## Appendix: Equal damping of the two spin series

**Where the assumption enters.** Let $e>0$, let $s=\pm1$ label the spin states with Zeeman energies $s g\mu_B B/2$, and let $m=(\hbar^2/2\pi)\,\partial A/\partial E>0$ be the cyclotron mass of an extremal orbit of area $A$. Take $A$ linear in energy over the Zeeman splitting. At fixed chemical potential the area for spin $s$ is then shifted by $-s(2\pi m/\hbar^2)(g\mu_B B/2)$. The phase of the $p$-th harmonic, $p\hbar A/(eB)$ plus a spin-independent constant, is shifted by $-s\varphi$, with

$$\varphi=\frac{\pi p\,g m}{2m_e}.$$

If both series have the same amplitude, their normalised sum is $\tfrac12(e^{-i\varphi}+e^{i\varphi})=\cos\varphi=R_S$. For $p=1$ it vanishes when $gm/m_e=2n+1$, with $n=0,1,2,\dots$ The phases alone fix these angles; the complete cancellation also needs equal amplitudes.

**Dropping it.** Let the Dingle temperatures be $T_D+s\tau$, with $|\tau|<T_D$, and keep all other amplitude factors independent of spin. The Dingle factor of each series is

$$\exp\!\left[-\frac{2\pi^2 p k_B m(T_D+s\tau)}{\hbar eB}\right].$$

With the common factor at $T_D$ taken out, the sum becomes

$$\tilde R_S=\tfrac12\sum_{s=\pm1}e^{-s(\delta+i\varphi)}=\cosh(\delta+i\varphi),\qquad \delta=\frac{2\pi^2pk_Bm\tau}{\hbar eB}.$$

Its modulus follows from $|\cosh(\delta+i\varphi)|^2=\cosh^2\delta\cos^2\varphi+\sinh^2\delta\sin^2\varphi$:

$$|\tilde R_S|=\sqrt{\cos^2\varphi+\sinh^2\delta}.$$

Away from a zero, the first correction to $|\cos\varphi|$ is $\delta^2/(2|\cos\varphi|)$. At a zero it is $|\delta|$, of first order in $\tau$. Since $\mu_B=e\hbar/2m_e$,

$$\delta=\eta\varphi,\qquad \eta=\frac{2\pi k_B\tau}{g\mu_B B}.$$

At the $n$-th zero of the fundamental, the remaining amplitude is therefore

$$|\tilde R_S|_n=\sinh\!\left[(2n+1)\frac{\pi|\eta|}{2}\right].$$

**Neck and belly orbits.** Consider a model metal in which each orbit belongs to a local dispersion

$$E=\frac{\hbar^2}{2m_0}\left(k_x^2+k_y^2+\kappa k_z^2\right),\qquad E>0,$$

with $E$ and $\mathbf k$ measured from the centre of the neck ($\kappa<0$) or of the belly ($\kappa>0$). For a field at angle $\theta$ to the neck axis $z$, as long as $\cos^2\theta+\kappa\sin^2\theta>0$, the central section is an ellipse with inverse masses $1/m_0$ and $(\cos^2\theta+\kappa\sin^2\theta)/m_0$, so

$$m(\theta)=\frac{m_0}{\sqrt{\cos^2\theta+\kappa\sin^2\theta}}.$$

Setting $m(\theta_n)=(2n+1)m_e/g$ gives

$$\sin^2\theta_n=\frac{1-\left[g m_0/((2n+1)m_e)\right]^2}{1-\kappa}.$$

The assumed parameters are an isotropic $g=2$, $\tau=0.05$ K for both orbits, and the values of $m_0$ and $\kappa$ in the table. At $B=10$ T they give $\eta=0.0234$ and, for $p=1$:

| | Neck, $n=0$ | Belly, $n=1$ |
|---|---|---|
| $m_0/m_e$ (assumed) | 0.45 | 1.4 |
| $\kappa$ (assumed) | −0.5 | 0.5 |
| $\lvert R_S\rvert$ at $\theta=0$ | 0.156 | 0.309 |
| $\lvert\tilde R_S\rvert$ at $\theta=0$ | 0.160 | 0.326 |
| $\theta_n$ (degrees) | 20.8 | 30.5 |
| $\lvert R_S\rvert$ at $\theta_n$ | 0 | 0 |
| $\lvert\tilde R_S\rvert$ at $\theta_n$ | 0.0367 | 0.110 |

The spin zeros become minima of $|\tilde R_S|$ with amplitudes of 3.67 % (neck) and 11.0 % (belly) of the spin-degenerate value $R_S=1$. Because $\sinh 3x/\sinh x=3+4\sinh^2x$, the belly minimum is filled more than three times as strongly as the neck minimum at equal $g$, $B$ and $\tau\neq0$.

At the spin-zero angles $\theta_n$ the amplitude grows linearly from zero at small $\tau$, whereas at $\theta=0$ it starts from a finite value with zero slope. The curves show $|\tilde R_S|$ for $p=1$ against $\tau$, taken equal for both orbits, with $B=10$ T, $g=2$ and the tabulated $m_0$ and $\kappa$ held fixed.

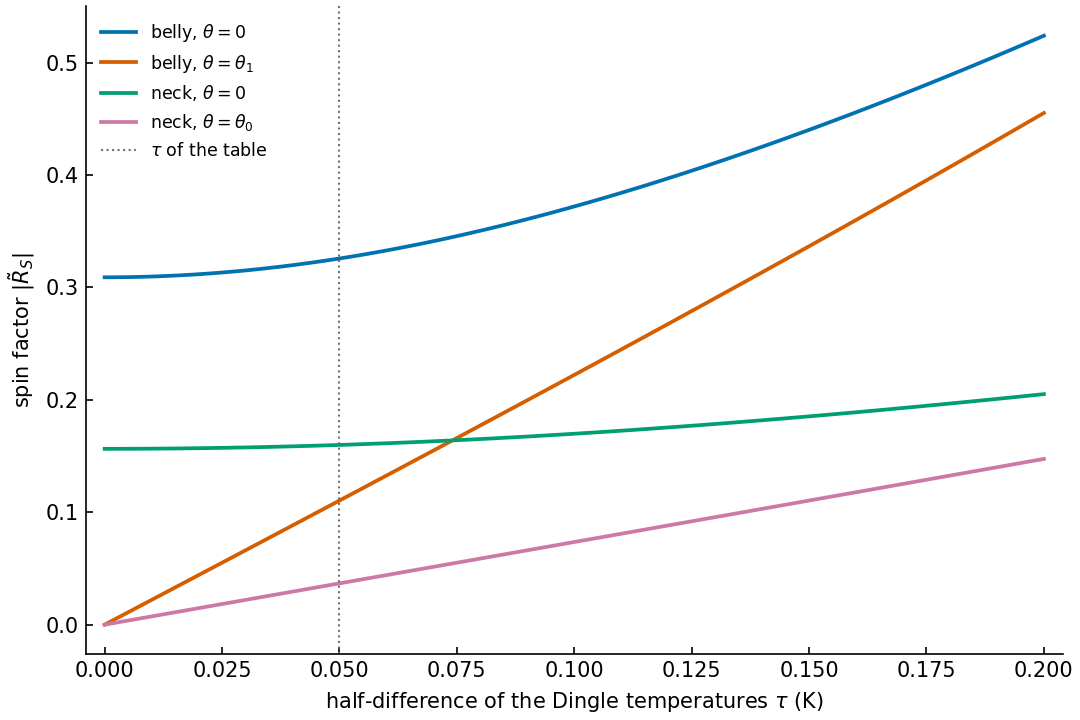

